# Thermal images of a pulsed layer on a substrate

## Problem

A layer (medium 1) fills $0<x<h$ and a substrate (medium 2) fills $x>h$, where $x$ is the depth. At $t=0$ the surface receives an energy $Q$ per unit area.

(a) Solve for the temperature with the smallest set of basis functions. (b) Obtain the surface temperature in time. (c) Compare it with the general image construction. (d) Evaluate it for a model of silicon on thick oxide under an electron pulse. (e) Find the effect of a finite deposition depth.

**Premises.** Heat flows by Fourier's law, with constant conductivities $k_i$ and heat capacities per volume $C_i$. The pulse is instantaneous and laterally uniform. The surface is insulated after the pulse, the interface has no thermal resistance, and the substrate is semi-infinite. $T$ is the rise above a uniform initial temperature. The diffusivities, effusivities and reflection factor are

$$\kappa_i=\frac{k_i}{C_i},\qquad b_i=\sqrt{k_iC_i},\qquad G=\frac{b_1-b_2}{b_1+b_2}.$$

Both effusivities are positive, so $|G|<1$.

## (a) A model with three basis functions

The Laplace transform $\bar T=\int_0^\infty Te^{-st}dt$ turns the heat equation in each medium into

$$\bar T''=q_i^2\,\bar T,\qquad q_i=\sqrt{s/\kappa_i},\qquad k_iq_i=b_i\sqrt s,$$

with $\mathrm{Re}\sqrt s>0$. Each medium has two exponential solutions, and the one that grows into the substrate is excluded. Three functions therefore span all admissible solutions:

$$\bar T_1=Ae^{-q_1x}+Be^{-q_1(h-x)},\qquad \bar T_2=De^{-q_2(x-h)}.$$

Three conditions fix the amplitudes. The transformed surface flux is $-k_1\bar T_1'(0)=Q$, and both temperature and flux are continuous at $x=h$. With $u=e^{-q_1h}$ they read, in this order,

$$\begin{pmatrix}1&-u&0\\ u&1&-1\\ b_1u&-b_1&-b_2\end{pmatrix}\begin{pmatrix}A\\B\\D\end{pmatrix}=\frac{Q}{b_1\sqrt s}\begin{pmatrix}1\\0\\0\end{pmatrix}.$$

The determinant is $-(b_1+b_2)(1-Gu^2)$. It does not vanish, because $|Gu^2|<1$, so the solution is unique.

Eliminating $D$ between the last two rows gives $b_1(uA-B)=b_2(uA+B)$, that is, $B=GuA$. The first two rows then give

$$A=\frac{Q}{b_1\sqrt s\,(1-Gu^2)},\qquad B=GuA,\qquad D=(1+G)uA. \tag{1}$$

For $G\ne0$ all three amplitudes are nonzero, so none of the three functions can be dropped. At the surface $\bar T=A+uB$, which gives the closed form

$$\bar T(0,s)=\frac{Q}{b_1\sqrt s}\,\frac{1+Gu^2}{1-Gu^2}. \tag{2}$$

## (b) Return to the time domain

**Series form.** Since $|Gu^2|<1$, the last factor of (2) has the geometric expansion

$$\frac{1+Gu^2}{1-Gu^2}=1+2\sum_{n=1}^\infty G^n e^{-2nh\sqrt{s/\kappa_1}}.$$

For $a\ge0$, the function $e^{-a\sqrt s}/\sqrt s$ is the transform of $e^{-a^2/4t}/\sqrt{\pi t}$. Convergence of $\sum|G|^n$ permits inversion term by term. With $a=2nh/\sqrt{\kappa_1}$,

$$\boxed{T(0,t)=\frac{Q}{b_1\sqrt{\pi t}}\left[1+2\sum_{n=1}^\infty G^n\exp\left(-\frac{n^2h^2}{\kappa_1t}\right)\right]} \tag{3}$$

Call the bracket $S$ and introduce the scales

$$\tau=\frac{h^2}{\kappa_1},\qquad \theta=\frac t\tau,\qquad T_h=\frac{Q}{C_1h}=\frac{Q}{b_1\sqrt\tau}.$$

Here $T_h$ is the rise that $Q$ would produce if spread evenly through the layer. Equation (3) becomes $T(0,t)=T_hS/\sqrt{\pi\theta}$.

**Integral form.** The closed form can also be inverted without expansion. It has no poles on the principal sheet, so the inversion contour can be folded around the negative real axis. On the two sides of this cut $s=y^2e^{\pm i\pi}/\tau$ and $u^2=e^{\mp2iy}$. The jump across the cut selects the real part of $(1+Gu^2)/(1-Gu^2)$, giving

$$T(0,t)=\frac{2T_h}{\pi}\int_0^\infty\frac{(1-G^2)\,e^{-\theta y^2}}{1-2G\cos2y+G^2}\,dy. \tag{4}$$

## (c) Comparison with the general statement

The image construction gives the temperature at every depth. In the layer it is the field of plane sources at $x=2nh$ with weights $G^{|n|}$:

$$T_1=\frac{Q}{b_1\sqrt{\pi t}}\sum_{n=-\infty}^{\infty}G^{|n|}\exp\left[-\frac{(x-2nh)^2}{4\kappa_1t}\right]. \tag{5}$$

In the substrate it is the sum of the transmitted fields:

$$T_2=\frac{(1+G)Q}{b_1\sqrt{\pi t}}\sum_{n=0}^{\infty}G^n\exp\left[-\frac1{4t}\left(\frac{(2n+1)h}{\sqrt{\kappa_1}}+\frac{x-h}{\sqrt{\kappa_2}}\right)^2\right]. \tag{6}$$

These expressions can be verified directly.

1. Each term solves the heat equation of its medium.
2. $T_1$ is even in $x$, so no heat crosses the surface for $t>0$.
3. For $n\ge0$, the sources at $-2nh$ and $2(n+1)h$ are equally far from the interface. Their temperatures add there with weight $G^n(1+G)$, which matches term $n$ of (6).
4. The fluxes of this pair subtract. Flux continuity requires $b_1(1-G)=b_2(1+G)$, which the definition of $G$ satisfies.
5. As $t\to0$, every term vanishes in its own medium except the $n=0$ term of (5), which holds the energy $Q$ at the surface.

At $x=0$ the terms $n$ and $-n$ of (5) are equal, and (5) reduces to (3). The agreement extends to all depths. On expanding $1/(1-Gu^2)$ in (1), the $A$ term yields the sources with $n\le0$, the $B$ term those with $n\ge1$, and the $D$ term the series (6). The three-function model thus contains every image, with one factor $Gu^2$ for each round trip through the layer.

**Limits.** For $\theta\to0$, $S\to1$, and the surface behaves as a half-space of medium 1. For $\theta\to\infty$,

$$S\to\frac{1+G}{1-G}=\frac{b_1}{b_2},\qquad T(0,t)\sim\frac{Q}{b_2\sqrt{\pi t}},$$

which is the response of the bare substrate. For $G>0$ each term of the sum grows with time, so $S$ rises monotonically between these limits.

**Energy.** Integrating $C_2T_2$ over the substrate and using $b_2(1+G)/b_1=1-G$ gives the energy that has left the layer. By energy conservation, the fraction remaining is

$$f=1-(1-G)\sum_{n=0}^\infty G^n\,\mathrm{erfc}\frac{2n+1}{2\sqrt\theta}. \tag{7}$$

## (d) Numbers

The silicon layer has $h$ = 3 µm and $k_1$ = 130 W/(m K), a compiled value (Ioffe Institute). Its heat capacity is assumed to be $C_1$ = 1.6 J/(cm³ K). For the model oxide we assume $k_2$ = 1.5 W/(m K) and $C_2$ = 1.5 J/(cm³ K). The results below are those of this model.

Electrons of energy $E$ = 5 keV deliver a dose $\sigma$ = 0.01 C/m². All their energy is assumed to become heat at the surface, so $Q=\sigma E/e$ = 50 J/m², with $e$ the elementary charge. Then:

- $b_1$ = 1.44 × 10⁴ and $b_2$ = 1500, both in $\mathrm{W\,s^{1/2}\,m^{-2}\,K^{-1}}$;
- $G$ = 0.812 and $b_1/b_2$ = 9.61;
- $\tau$ = 111 ns and $T_h$ = 10.4 K.

| $\theta$ | $t$ (µs) | $S$ | $T$ from series (3) (K) | $T$ from integral (4) (K) | $f$ |
|---|---|---|---|---|---|
| 0.2 | 0.0222 | 1.011 | 13.29 | 13.29 | 0.979 |
| 1 | 0.111 | 1.621 | 9.529 | 9.529 | 0.904 |
| 10 | 1.11 | 4.039 | 7.507 | 7.507 | 0.719 |
| 100 | 11.1 | 7.406 | 4.353 | 4.353 | 0.418 |
| 1000 | 111 | 9.225 | 1.714 | 1.714 | 0.165 |

The image series and the direct inversion of the closed form agree at all five times. In the first row the images add 1.1% to the rise of a silicon half-space. From the second row to the third the temperature falls by a factor of 1.27, less than the half-space factor of 3.16. In the last row it has reached 95.9% of the bare-substrate value at the same time.

The passage between the two limits found in (c) is plotted for $h$ = 3 µm and $Q$ = 50 J/m², with the series (3) as a curve and the five tabulated values of the integral (4) as points. The surface temperature follows the silicon half-space line at first, leaves it well before $t=\tau$, and is flattest on these logarithmic axes near $\tau$ = 0.111 µs, when the layer still holds 90% of the energy. The curve then steepens again and approaches from below the bare-substrate line, which lies a factor $b_1/b_2$ = 9.61 above the half-space line.

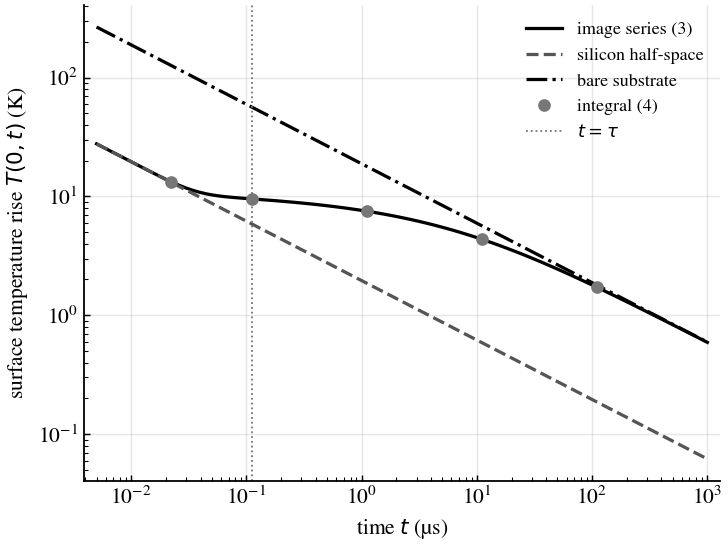

## (e) Finite deposition depth

Assume instead that the electrons deposit $Q$ uniformly down to $d$ = 0.3 µm, and put $\delta=d/h<1$.

With an insulated surface and perfect contact, the conduction operator is self-adjoint with weight $C$, so the reciprocity theorem holds. The surface temperature due to a pulse at depth $x$ therefore equals the temperature at depth $x$ due to a surface pulse. Averaging (5) over $0<x<d$ gives differences of error functions. The lower-limit terms cancel between $n$ and $-n$, leaving

$$T_d(0,t)=\frac{T_h}{\delta}\sum_{n=-\infty}^{\infty}G^{|n|}\,\mathrm{erf}\frac{2n+\delta}{2\sqrt\theta}.$$

At $\theta$ = 0.2 this gives 13.24 K, which is 0.37% below the surface-pulse result (3). At $\theta$ = 1 the deficit has fallen to 0.012%.